# The anisotropic London formula for metallophilic dimers

## 1. Model and conventions

A metallophilic dimer of the type (ClAgNH₃)₂ or (ClCuNH₃)₂ is modelled here as two neutral, closed-shell units A and B whose metal nuclei are joined by the vector $\mathbf R=R\,\mathbf n$. The quantity sought is the dispersion energy, the part of the interaction that comes from correlated fluctuations of the two dipole moments.

We use atomic units, $\hbar=e=m_e=4\pi\varepsilon_0=1$. Energies are then in hartree ($E_h$), lengths in bohr ($a_0$), dipoles in $ea_0$ and polarisabilities in $a_0^3$. The indices $a,b,c,d$ run over $x,y,z$ and are summed when repeated. The $z$ axis lies along $\mathbf n$.

Both derivations rest on three premises.

1. The nuclei are fixed, and each isolated unit has a nondegenerate ground state.
2. The two charge distributions do not overlap, and the units exchange no electrons.
3. The units interact through the instantaneous Coulomb potential, whose expansion in $1/R$ is cut off after the dipole–dipole term.

A charge at $\mathbf r$ from the metal nucleus of A and a charge at $\mathbf r'$ from that of B are a distance $|\mathbf R+\mathbf r'-\mathbf r|$ apart.

> **Predict.** Expand the inverse of this distance in $\mathbf r$ and $\mathbf r'$, and sum over the charges of both neutral units. Which term is the first to survive?

A term that lacks $\mathbf r$ is multiplied by the total charge of A, which is zero, and the same holds for $\mathbf r'$ and B. The first survivor is the bilinear term $-r_ar'_b\,\partial_a\partial_b(1/R)$. Summing it over the charges turns the positions into dipole operators:

$$V=\mu^A_a\,T_{ab}\,\mu^B_b,\qquad T_{ab}=\frac{\delta_{ab}-3n_an_b}{R^3},\qquad T=\frac{\operatorname{diag}(1,1,-2)}{R^3}.\tag{1}$$

The permanent dipole $\mathbf m$ and the symmetric static polarisability tensor $\alpha$ of a unit are defined by its energy in a weak uniform field $\mathbf F$, which couples as $-\boldsymbol\mu\cdot\mathbf F$:

$$E(\mathbf F)=E(0)-\mathbf m\cdot\mathbf F-\tfrac12\,\mathbf F\cdot\alpha\mathbf F+\dots\tag{2}$$

Each route assigns one excitation energy, $I_A$ or $I_B$, to each unit. The result to be derived is

$$E_{\rm disp}=-G\,\alpha^A_{ab}\,\alpha^B_{cd}\,T_{ac}T_{bd}=-G\operatorname{tr}(\alpha^AT\alpha^BT),\qquad G=\frac{I_AI_B}{4(I_A+I_B)}.\tag{3}$$

The index form and the trace form are equal because $\alpha^A$, $\alpha^B$ and $T$ are symmetric.

## 2. First route: perturbation theory and closure

### Step 1. Sort the terms

Let $|j\rangle$ be the eigenstates of A and $|k\rangle$ those of B, with excitation energies $\Delta^A_j$ and $\Delta^B_k$ above the ground states $|0\rangle$. Sums over states include any continuum. By premise 2 the unperturbed states of the dimer are the products $|jk\rangle$.

Rayleigh–Schrödinger theory gives, in first order, the energy of the permanent dipoles,

$$E_{\rm dd}=\langle00|V|00\rangle=\mathbf m^A\cdot T\mathbf m^B,\tag{4}$$

and in second order

$$E^{(2)}=-\sum_{(j,k)\ne(0,0)}\frac{|\langle jk|V|00\rangle|^2}{\Delta^A_j+\Delta^B_k}.$$

For a single unit define the products of transition moments $M_{ab}(j)=\langle0|\mu_a|j\rangle\langle j|\mu_b|0\rangle$. The same second-order formula, applied to the perturbation $-\boldsymbol\mu\cdot\mathbf F$ and compared with Eq. (2), gives

$$\alpha_{ab}=2\sum_{j\ne0}\frac{\operatorname{Re}M_{ab}(j)}{\Delta_j}.\tag{5}$$

> **Predict.** The terms of $E^{(2)}$ fall into three classes: A excited, B excited, or both excited. Which class remains if neither unit has a permanent dipole?

When A stays in its ground state, the matrix element contains $\langle0|\boldsymbol\mu^A|0\rangle=\mathbf m^A$. Unit B then responds to the static field $\mathbf F=-T\mathbf m^A$, and by Eq. (5) these terms add up to $-\tfrac12\mathbf F\cdot\alpha^B\mathbf F$. Together with the class in which B stays in its ground state, they form the induction energy

$$E_{\rm ind}=-\tfrac12\,\mathbf m^A\cdot T\alpha^BT\,\mathbf m^A-\tfrac12\,\mathbf m^B\cdot T\alpha^AT\,\mathbf m^B.\tag{6}$$

This vanishes with the permanent dipoles, so the class that remains is the one with both units excited. Its matrix element is $\langle j|\mu^A_b|0\rangle T_{bd}\langle k|\mu^B_d|0\rangle$. Multiplying by the complex conjugate, written with indices $a$ and $c$, gives the dispersion energy

$$E_{\rm disp}=-\sum_{j\ne0}\sum_{k\ne0}\frac{M^A_{ab}(j)\,M^B_{cd}(k)\,T_{ac}T_{bd}}{\Delta^A_j+\Delta^B_k}.\tag{7}$$

Each term of the sum is a squared modulus divided by a positive energy, so $E_{\rm disp}\le0$ for every orientation.

### Step 2. Separate the two units

> **Predict.** The numerator of Eq. (7) is a product of a factor for A and a factor for B. What prevents the double sum from factorising, and what replacement would remove the obstacle?

The denominator ties $j$ to $k$. The Unsöld approximation replaces every $\Delta^A_j$ by one energy $I_A$ and every $\Delta^B_k$ by one energy $I_B$. The denominator then leaves the sum, and the closure relation $\sum_{j\ne0}|j\rangle\langle j|=1-|0\rangle\langle0|$ evaluates what is left for each unit:

$$S_{ab}=\sum_{j\ne0}M_{ab}(j)=\langle0|\mu_a\mu_b|0\rangle-m_am_b.$$

The tensor $S$ is the covariance of the dipole moment in the ground state. It is real and symmetric because the components of $\boldsymbol\mu$ are commuting Hermitian operators. Equation (7) becomes

$$E_{\rm disp}=-\frac{S^A_{ab}\,S^B_{cd}\,T_{ac}T_{bd}}{I_A+I_B}.\tag{8}$$

### Step 3. Replace fluctuations by polarisabilities

> **Predict.** Make the same replacement in Eq. (5). Where does the factor $1/4$ in $G$ come from?

Equation (5) becomes $\alpha_{ab}=2S_{ab}/I$, so that

$$S^A=\tfrac12I_A\,\alpha^A,\qquad S^B=\tfrac12I_B\,\alpha^B.\tag{9}$$

Each unit contributes one factor $1/2$. Inserting Eq. (9) into Eq. (8) gives

$$E_{\rm disp}=-\frac{I_AI_B}{4(I_A+I_B)}\,\alpha^A_{ab}\,\alpha^B_{cd}\,T_{ac}T_{bd},$$

which is Eq. (3). Since $T\propto R^{-3}$, we write $E_{\rm disp}=-C_6/R^6$. For isotropic units with scalar polarisabilities $a_A$ and $a_B$, the trace $\operatorname{tr}T^2=6/R^6$ gives London's isotropic formula,

$$C_6=\frac32\,\frac{I_AI_B}{I_A+I_B}\,a_Aa_B.\tag{10}$$

## 3. Second route: zero-point energy of coupled oscillators

This route finds the normal modes of a harmonic model of the dimer. It uses neither a sum over excited states nor closure.

### Step 1. Build a unit with the required polarisability

Represent unit A by a three-dimensional harmonic oscillator with mass-weighted coordinates $\mathbf q^A$, momenta $\mathbf p^A$ and one frequency $I_A$ for all directions. Let its dipole be linear in the coordinates:

$$H_A=\tfrac12|\mathbf p^A|^2+\tfrac12I_A^2|\mathbf q^A|^2,\qquad \boldsymbol\mu^A=\mathbf m^A+L_A\mathbf q^A.$$

The symmetric, positive definite matrix $L_A$ carries the anisotropy. Unit B is built in the same way.

> **Predict.** Which matrix $L$ gives the oscillator a prescribed positive definite polarisability $\alpha$?

In a field $\mathbf F$ the potential is $\tfrac12I^2|\mathbf q|^2-\mathbf F\cdot\mathbf m-\mathbf F\cdot L\mathbf q$. Its minimum moves to $\mathbf q=L\mathbf F/I^2$, where it has the value $-\mathbf m\cdot\mathbf F-\mathbf F\cdot L^2\mathbf F/(2I^2)$. The curvature, and with it the zero-point energy, is unchanged. Comparison with Eq. (2) gives $\alpha=L^2/I^2$, or

$$L=I\,\alpha^{1/2}.\tag{11}$$

### Step 2. Couple the units

Collect the six coordinates in $\mathbf Q=(\mathbf q^A,\mathbf q^B)$ and add the coupling of Eq. (1). The potential energy is

$$U=\mathbf m^A\cdot T\mathbf m^B+\mathbf f\cdot\mathbf Q+\tfrac12\,\mathbf Q\cdot W\mathbf Q,$$

with

$$\mathbf f=\begin{pmatrix}L_AT\mathbf m^B\\L_BT\mathbf m^A\end{pmatrix},\qquad W=\begin{pmatrix}I_A^2\,\mathbf 1&K\\K^{\mathsf T}&I_B^2\,\mathbf 1\end{pmatrix},\qquad K=L_ATL_B.$$

We require $W$ to be positive definite, so that $U$ has a minimum.

> **Predict.** Do the permanent dipoles change the normal-mode frequencies?

They do not, because they are absent from $W$. Moving the origin to $\mathbf Q=-W^{-1}\mathbf f$ removes the linear term and leaves the constant $-\tfrac12\mathbf f\cdot W^{-1}\mathbf f$. Both $\mathbf f$ and $K$ are proportional to $R^{-3}$, so the $R^{-6}$ part of this constant follows by setting $K=0$ in $W^{-1}$. With Eq. (11) that part is

$$-\tfrac12\,\mathbf m^B\cdot T\alpha^AT\,\mathbf m^B-\tfrac12\,\mathbf m^A\cdot T\alpha^BT\,\mathbf m^A.$$

Through order $R^{-6}$ the minimum of $U$ thus reproduces Eqs. (4) and (6). The rest of the interaction is the change $E_{\rm zp}$ in the zero-point energy, which is half the sum of the six frequencies.

### Step 3. Reduce six coordinates to three pairs

Write $K=I_AI_BN$ and take the singular value decomposition of the dimensionless matrix $N$:

$$N=(\alpha^A)^{1/2}\,T\,(\alpha^B)^{1/2}=O_A\operatorname{diag}(s_1,s_2,s_3)\,O_B^{\mathsf T}.$$

Here $O_A$ and $O_B$ are orthogonal and $s_i\ge0$.

> **Predict.** What happens to $H_A$ and $H_B$ in the new coordinates $O_A^{\mathsf T}\mathbf q^A$ and $O_B^{\mathsf T}\mathbf q^B$?

They keep their form, since each has a single frequency and an orthogonal transformation preserves $|\mathbf q|^2$ and $|\mathbf p|^2$. The coupling becomes diagonal. The dimer separates into three independent pairs of oscillators, with force-constant matrices

$$W_i=\begin{pmatrix}I_A^2&I_AI_B\,s_i\\I_AI_B\,s_i&I_B^2\end{pmatrix},\qquad i=1,2,3.$$

The eigenvalues of $W_i$ are the squared frequencies $\omega_+^2$ and $\omega_-^2$. Both are positive when $s_i<1$, so the requirement on $W$ is that all three $s_i$ lie below 1.

### Step 4. Add the frequencies

> **Predict.** Can you find $\omega_++\omega_-$ without solving for either frequency?

The trace gives $\omega_+^2+\omega_-^2=I_A^2+I_B^2$, and the determinant gives $\omega_+\omega_-=I_AI_B\sqrt{1-s_i^2}$. These two relations fix $(\omega_++\omega_-)^2$. Subtracting the zero-point energy of the separated units leaves

$$E_{\rm zp}=\frac12\sum_{i=1}^3\left[\sqrt{I_A^2+I_B^2+2I_AI_B\sqrt{1-s_i^2}}-I_A-I_B\right].\tag{12}$$

To expand this, define

$$\eta=\frac{I_AI_B}{(I_A+I_B)^2},\qquad \xi_i=2\left(1-\sqrt{1-s_i^2}\right)=s_i^2+\tfrac14s_i^4+\dots$$

The outer square root in Eq. (12) is $(I_A+I_B)\sqrt{1-\eta\xi_i}$. Using $\sqrt{1-\eta\xi}=1-\tfrac12\eta\xi-\tfrac18\eta^2\xi^2-\dots$ and $\tfrac14(I_A+I_B)\eta=G$, we find

$$E_{\rm zp}=-G\sum_{i=1}^3\left[s_i^2+\frac{1+\eta}{4}\,s_i^4+O(s_i^6)\right].\tag{13}$$

> **Predict.** Are the separate singular values needed for the leading term?

They are not, because the sum of their squares is a trace:

$$\sum_is_i^2=\operatorname{tr}(NN^{\mathsf T})=\operatorname{tr}\!\left[(\alpha^A)^{1/2}T\alpha^BT(\alpha^A)^{1/2}\right]=\operatorname{tr}(\alpha^AT\alpha^BT).$$

The leading term of Eq. (13) is therefore $-G\operatorname{tr}(\alpha^AT\alpha^BT)$, which is Eq. (3) again. Each $s_i$ is proportional to $R^{-3}$, so the next term falls off as $R^{-12}$.

## 4. Two linear units

### The tensor of one unit

Give the model unit Cl–M–NH₃ (M = Cu or Ag) a threefold axis through Cl, M and N, with unit vector $\mathbf u$. Its dipole and polarisability are then unchanged by a rotation through $2\pi/3$ about $\mathbf u$.

Under this rotation the transverse part of $\mathbf m$ turns through $2\pi/3$, and so do the components of $\alpha$ that mix the axis with the transverse plane. The two components of the traceless transverse block of $\alpha$ turn into each other through $4\pi/3$. Invariance forces all these parts to vanish, which leaves

$$\mathbf m=m\,\mathbf u,\qquad\alpha=a_\perp\mathbf 1+\gamma\,\mathbf u\mathbf u^{\mathsf T},\qquad\gamma=a_\parallel-a_\perp.$$

Here $a_\parallel$ and $a_\perp$ are the polarisabilities along and across the axis.

### Twisting the dimer

Place both axes perpendicular to $\mathbf R$, with $\mathbf u_A=(1,0,0)$ and $\mathbf u_B=(\cos\phi,\sin\phi,0)$. Equation (1) then gives $T\mathbf u=\mathbf u/R^3$ for either axis.

> **Predict.** How do the dipole–dipole energy and $C_6$ depend on the twist angle $\phi$? Which of them changes when one unit is reversed?

Equation (4) gives

$$E_{\rm dd}=\frac{m_Am_B\cos\phi}{R^3}.\tag{14}$$

The trace in Eq. (3) splits into four terms. They contain $\operatorname{tr}T^2=6/R^6$, the two factors $\mathbf u\cdot T^2\mathbf u=1/R^6$, and $(\mathbf u_A\cdot T\mathbf u_B)^2=\cos^2\phi/R^6$. Hence

$$C_6(\phi)=G\left[6a_{\perp A}a_{\perp B}+\gamma_Aa_{\perp B}+a_{\perp A}\gamma_B+\gamma_A\gamma_B\cos^2\phi\right].\tag{15}$$

Reversing one unit changes the sign of $E_{\rm dd}$ and leaves $C_6$ unchanged.

### The crossed geometry

At $\phi=\pi/2$ the units are perpendicular to each other and to $\mathbf R$. Substituting $\gamma=a_\parallel-a_\perp$ in Eq. (15) gives

$$\boxed{C_6=\frac{I_AI_B}{4(I_A+I_B)}\left(a_{\parallel A}a_{\perp B}+a_{\perp A}a_{\parallel B}+4a_{\perp A}a_{\perp B}\right),\qquad E_{\rm dd}=0.}\tag{16}$$

In this geometry $\alpha^A$, $\alpha^B$ and $T$ are all diagonal, and the three oscillator pairs of the second route lie along $x$, $y$ and $z$:

$$s_x=\frac{\sqrt{a_{\parallel A}a_{\perp B}}}{R^3},\qquad s_y=\frac{\sqrt{a_{\perp A}a_{\parallel B}}}{R^3},\qquad s_z=\frac{2\sqrt{a_{\perp A}a_{\perp B}}}{R^3}.\tag{17}$$

Their squares give the three terms of Eq. (16). The factor 4 is the square of the entry $-2$ in $T$ and belongs to fluctuations along the metal–metal line.

> **Predict.** With $E_{\rm dd}=0$, have the permanent dipoles dropped out of the energy at order $R^{-6}$?

They have not. The field of A at B has magnitude $|m_A|/R^3$ and lies along $x$, across the axis of B, so it polarises B through $a_{\perp B}$. The field of B polarises A in the same way. Equation (6) gives $E_{\rm ind}=-C_{\rm ind}/R^6$, and the interaction through second order in $V$ is

$$E=-\frac{C_6+C_{\rm ind}}{R^6},\qquad C_{\rm ind}=\tfrac12\left(m_A^2a_{\perp B}+m_B^2a_{\perp A}\right).\tag{18}$$

### Identical units

For two identical units $G=I/8$. With the mean polarisability $\bar a=(a_\parallel+2a_\perp)/3$, Eq. (16) becomes

$$C_6=\tfrac14I\,a_\perp(a_\parallel+2a_\perp)=\tfrac34I\,a_\perp\bar a.\tag{19}$$

Equation (10), evaluated with $\bar a$, gives $\tfrac34I\bar a^2$. It exceeds the crossed value by the factor $\bar a/a_\perp$ whenever $a_\parallel>a_\perp$.

> **Predict.** Suppose that relativistic terms are added to the Hamiltonian of each unit while $V$ is kept. Does a small fractional change in $a_\parallel$ or the same fractional change in $a_\perp$ have more effect on $C_6$?

The first route did not specify the Hamiltonian of a unit, so the added terms enter Eq. (19) through the values of $I$, $a_\parallel$ and $a_\perp$. Logarithmic differentiation gives

$$d\ln C_6=d\ln I+\lambda\,d\ln a_\parallel+(2-\lambda)\,d\ln a_\perp,\qquad\lambda=\frac{a_\parallel}{a_\parallel+2a_\perp}.$$

Since $0<\lambda<1$, the transverse polarisability has the larger weight.

## 5. A numerical model

Take two model units of the Cl–M–NH₃ type with the following assumed parameters. They are not data for ClCuNH₃ or ClAgNH₃, and the results belong to the model.

| Unit | $I$ ($E_h$) | $a_\parallel$ ($a_0^3$) | $a_\perp$ ($a_0^3$) | $m$ ($ea_0$) |
|---|---|---|---|---|
| 1 | 0.4 | 60 | 40 | 3 |
| 2 | 0.3 | 80 | 50 | 3 |

> **Predict.** Unit 2 has the lower excitation energy and the larger polarisabilities. Which of the dimers 1–1 and 2–2 has the larger $C_6$?

For crossed units at $R$ = 10 $a_0$, or 5.29 Å, Eqs. (12) and (16)–(18) give:

| Dimer | $C_6$ ($E_ha_0^6$) | $C_{\rm ind}$ ($E_ha_0^6$) | $E_{\rm disp}$ (meV) | $E_{\rm zp}/E_{\rm disp}$ |
|---|---|---|---|---|
| 1–1 | 560 | 360 | −15.2 | 1.0015 |
| 1–2 | 609 | 405 | −16.6 | 1.0018 |
| 2–2 | 675 | 450 | −18.4 | 1.0023 |

The larger polarisabilities outweigh the lower excitation energy, and dimer 2–2 has the larger $C_6$. In all three dimers $C_{\rm ind}$ exceeds half of $C_6$. At this distance the unexpanded oscillator energy differs from its London term by less than one per cent. The isotropic formula would overstate $C_6$ by a factor of 1.17 for dimer 1–1 and 1.20 for dimer 2–2.

The plot below shows, against $R$, the fraction by which the unexpanded oscillator energy of Eq. (12) exceeds its London term in magnitude, for the three crossed dimers with the tabulated parameters. The excess is largest for dimer 2–2, which has the largest $s_i$, and at long range it falls off as $R^{-6}$, as Eq. (13) requires. Below the tabulated distance of 10 $a_0$ it rises steeply and passes one per cent, although every $s_i$ stays below 1 over the range shown.

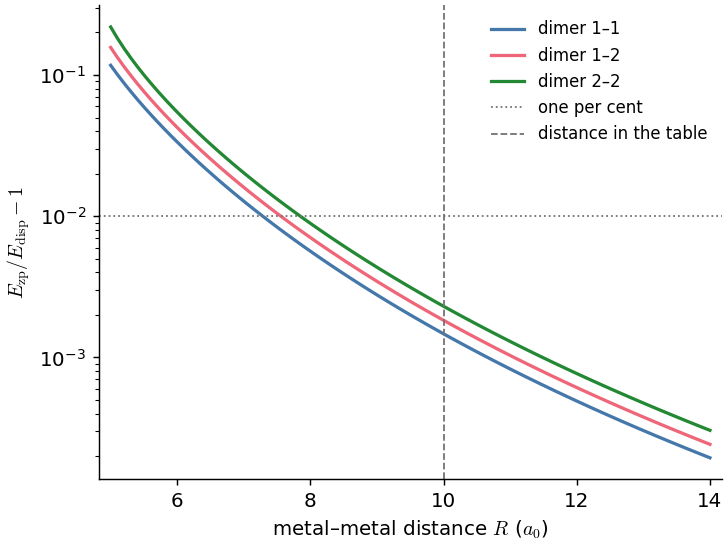

## 6. What each route assumes

Both routes use premises 1–3. The step from Eq. (3) to Eq. (16) adds the threefold axes and the crossed geometry.

### The first route

The first route allows any spectrum for the isolated units and stops at second order in $V$. It then makes the Unsöld replacement, with the same energy $I$ for all excited states of a unit, for all three directions, and in both Eqs. (5) and (7).

> **Predict.** If the excitation energies are spread over a range, does Eq. (3) still say anything about the sum in Eq. (7)?

It gives bounds. Take real wave functions, so that $M_{ab}$ is real, and define for $j,k\ne0$ the weights

$$w_{jk}=\frac{4\,|\langle jk|V|00\rangle|^2}{\Delta^A_j\,\Delta^B_k}\ge0.$$

Regard $G$ as a function of its two energies. Equations (5) and (7), without the Unsöld replacement, then read

$$\sum_{j,k}w_{jk}=\operatorname{tr}(\alpha^AT\alpha^BT),\qquad E_{\rm disp}=-\sum_{j,k}w_{jk}\,G(\Delta^A_j,\Delta^B_k).\tag{20}$$

The replacement therefore substitutes $G(I_A,I_B)$ for a weighted mean of $G$. The function $G(x,y)=1/[4(1/x+1/y)]$ increases with each argument. If the dipole-allowed excitation energies of each unit lie between a lower and an upper limit, $|E_{\rm disp}|$ lies between the magnitudes that Eq. (3) gives with the lower limits and with the upper limits. The energies $I_A$ and $I_B$ are thus effective excitation energies, and nothing in the derivation identifies them with ionisation energies.

As an example, keep the polarisabilities of unit 1, and assume that its axial excitations lie at $I_\parallel$ = 0.3 $E_h$ and its transverse ones at $I_\perp$ = 0.5 $E_h$. For the crossed dimer Eq. (20) gives

$$C_6=2G(I_\parallel,I_\perp)\,a_\parallel a_\perp+4G(I_\perp,I_\perp)\,a_\perp^2.$$

Its value, 625 $E_ha_0^6$, lies between the bounds 420 and 700 $E_ha_0^6$.

### The second route

The second route assumes a harmonic potential, a dipole linear in the coordinates and one frequency per unit. Within that model Eq. (12) holds to all orders in $V$, provided that every $s_i<1$. The London formula is its leading term for $s_i^2\ll1$. The $R^{-12}$ term in Eq. (13) is a result of the oscillator model, and the first route, which stops at second order, makes no statement about it.

> **Predict.** Why do a replacement of excitation energies and a harmonic model lead to the same coefficient?

A dipole linear in $\mathbf q$ connects the oscillator ground state to the three states with one quantum and to no other excited state. All three lie at the energy $I$, so the Unsöld replacement changes nothing for this model. Its ground state has $\langle q_aq_b\rangle=\delta_{ab}/(2I)$, and Eq. (11) then gives $S=L^2/(2I)=\tfrac12I\alpha$. The oscillator thus satisfies Eq. (9), the relation between fluctuation and polarisability that the first route obtains by approximation.